## Appendix: Harmonic law for sequential fluorination of surface silyl groups

### One-site model

Consider one surface site of silicon that is bare Si, SiF, SiF$_2$ or SiF$_3$. These states are labelled by their number of added F atoms, $j=0,1,2,3$. The premises are:

- F atoms arrive with a constant flux $J>0$ (atoms per area and time), and each reaction adds one F atom.
- State $j$ reacts at the rate $k_j=J\sigma_j$. The effective cross-section $\sigma_j>0$ includes the reaction probability and depends on neither $J$ nor the neighbouring sites.
- The fourth addition forms SiF$_4$, which leaves at once and exposes a new bare Si site. There are no reverse steps and no other losses.

The site therefore runs through the cycle

$$
\mathrm{Si}\to\mathrm{SiF}\to\mathrm{SiF_2}\to\mathrm{SiF_3}\to\mathrm{Si}+\mathrm{SiF_4}(\mathrm{gas}).
$$

To represent a slow final step with the fewest parameters, set $\sigma_0=\sigma_1=\sigma_2=\sigma_f$ and $\sigma_3=\sigma_s<\sigma_f$. Let $p_j$ be the probability of state $j$, which is also the mean fraction of equivalent sites in that state. In the steady state each state is entered as often as it is left, so

$$
\sigma_f p_0=\sigma_f p_1=\sigma_f p_2=\sigma_s p_3 .
$$

The first three populations are equal. With $3p_0+p_3=1$ this gives

$$
p_0=p_1=p_2=\frac{\sigma_s}{\sigma_f+3\sigma_s},\qquad
p_3=\frac{\sigma_f}{\sigma_f+3\sigma_s}.
$$

One Si atom leaves per completed fourth addition. The removal rate per site is therefore

$$
R=J\sigma_s p_3=\frac{J\sigma_f\sigma_s}{\sigma_f+3\sigma_s}.
$$

### Numbers

The model takes the assumed cross-sections $\sigma_f=$ 3 × 10⁻¹⁶ cm² and $\sigma_s=$ 10⁻¹⁷ cm², and a flux $J=$ 10¹⁸ cm⁻² s⁻¹. The mean waiting time in state $j$ is $1/(J\sigma_j)$.

| State | Population | Mean waiting time (ms) |
|---|---:|---:|
| Si | 0.0303 | 3.33 |
| SiF | 0.0303 | 3.33 |
| SiF$_2$ | 0.0303 | 3.33 |
| SiF$_3$ | 0.909 | 100 |

The removal rate is $R=$ 9.09 s⁻¹ per site. Its inverse, 110 ms, is the sum of the four waiting times.

### General statement

For four arbitrary positive cross-sections, the populations obey

$$
\frac{dp_0}{dt}=J(\sigma_3p_3-\sigma_0p_0),\qquad
\frac{dp_j}{dt}=J(\sigma_{j-1}p_{j-1}-\sigma_jp_j),\quad j=1,2,3 .
$$

Setting the derivatives to zero makes all four transition rates equal to the removal rate, $J\sigma_jp_j=R$. Hence $p_j=R/(J\sigma_j)$, and $\sum_jp_j=1$ fixes $R$:

$$
\boxed{R=\frac{J}{\sum_{i=0}^{3}1/\sigma_i},\qquad
p_j=\frac{1/\sigma_j}{\sum_{i=0}^{3}1/\sigma_i}}
$$

Equivalently, $R=J\sigma_h/4$, where $\sigma_h=4/\sum_i(1/\sigma_i)$ is the harmonic mean of the cross-sections.

This steady state is reached from any initial populations. The eigenvalues $\lambda$ of the rate equations satisfy

$$
\prod_{j=0}^{3}(\lambda+k_j)=\prod_{j=0}^{3}k_j .
$$

If $\lambda\ne0$ had a non-negative real part, every factor would obey $|\lambda+k_j|>k_j$, and the two sides could not be equal. All nonzero eigenvalues thus have negative real parts. The root $\lambda=0$ is simple, because the derivative of the left side there is $\left(\prod_jk_j\right)\sum_j(1/k_j)>0$. All deviations from the steady state therefore decay.

### Comparison and consequences

In the one-site model the general sum is $3/\sigma_f+1/\sigma_s=(\sigma_f+3\sigma_s)/(\sigma_f\sigma_s)$. Inserting it in the boxed law returns the model's $R$ and all four populations. Numerically, $J/\sum_i(1/\sigma_i)=$ 9.09 s⁻¹, in agreement with the direct solution.

When does the slow final step alone set the removal rate? The plot shows $R$ against $\sigma_s$ at fixed $\sigma_f=$ 3 × 10⁻¹⁶ cm² and $J=$ 10¹⁸ cm⁻² s⁻¹, together with the limits $J\sigma_s$ and $J\sigma_f/3$ obtained by keeping only the slow or only the fast terms of the sum. The rate follows $J\sigma_s$ while $\sigma_s\ll\sigma_f/3$, and falls to half of either limit where the two cross, at $\sigma_s=\sigma_f/3$.

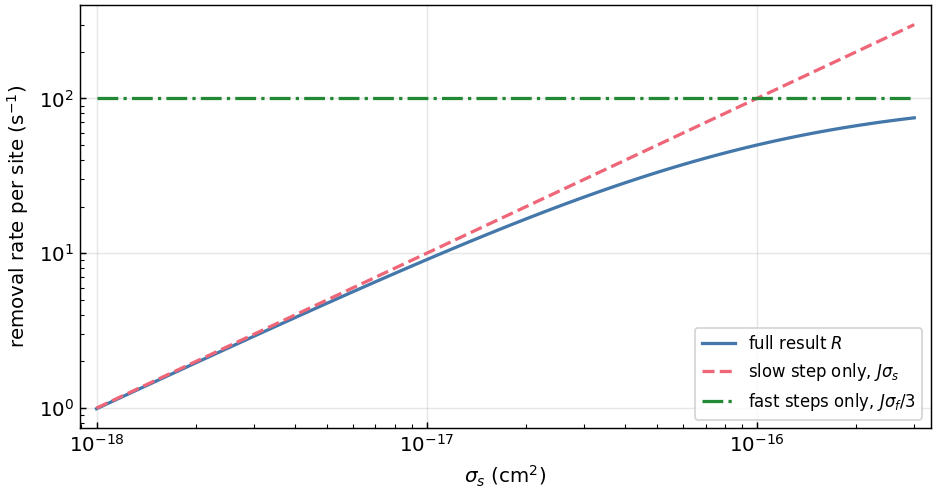

Differentiating the general rate gives the sensitivity to each step:

$$
\frac{\partial\ln R}{\partial\ln\sigma_j}=p_j .
$$

The population of a state is thus also the fractional control that its fluorination step has over removal. In the model, doubling $\sigma_s$ multiplies $R$ by 1.83, whereas doubling all three fast cross-sections multiplies it by 1.05.

Each removed Si atom takes up four F atoms. For $n_s$ sites per area, the fraction of incident F atoms that react is

$$
\gamma=\frac{4n_sR}{J}=\frac{4n_s}{\sum_i1/\sigma_i}.
$$

With an assumed $n_s=$ 7 × 10¹⁴ cm⁻², the model gives $\gamma=$ 0.0255. This fraction does not depend on $J$, while the removal rate is proportional to $J$.